A field along +3 can reverse a domain polarized along −3 in one step, by moving a 180° wall, or in two 90° steps through axis 1. In our Landau model of a tetragonal ferroelectric, tension along axis 3 separates the two routes. The drop from the orange line to the teal line, which drives direct reversal, is the same at every stress. The first 90° step, from orange to the blue dash-dotted line, is downhill at zero stress but loses its drive where these lines cross.

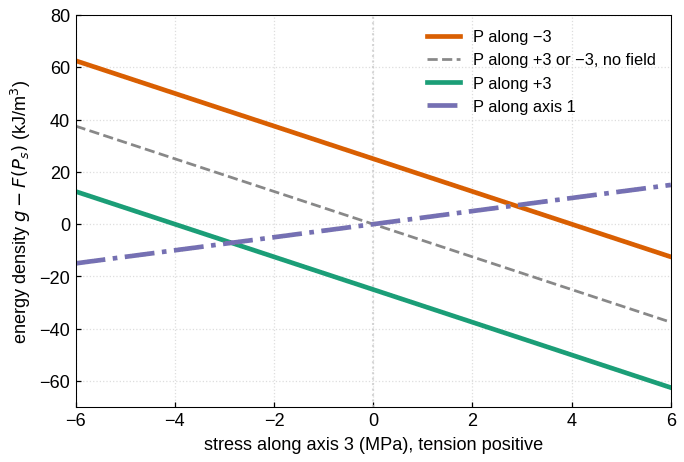

**Figure 1.** First-order energy density $g$ of uniformly polarized domains against stress, relative to the Landau energy $F(P_s)$ at the spontaneous polarization $P_s$. Solid lines: field of $10^5$ V/m along +3. Dashed line: no field. The axis-1 line is the same in both cases, since the field is perpendicular to that polarization.

We therefore propose reversing samples poled along −3 in this field, once unstressed and once under 5 MPa tension, where the step to axis 1 costs nearly 20 kJ/m³. Direct reversal should keep its pace; reversal through axis 1 should slow sharply or stop. The comparison requires that tension leave wall pinning unchanged, which must be checked separately because these energies do not include it.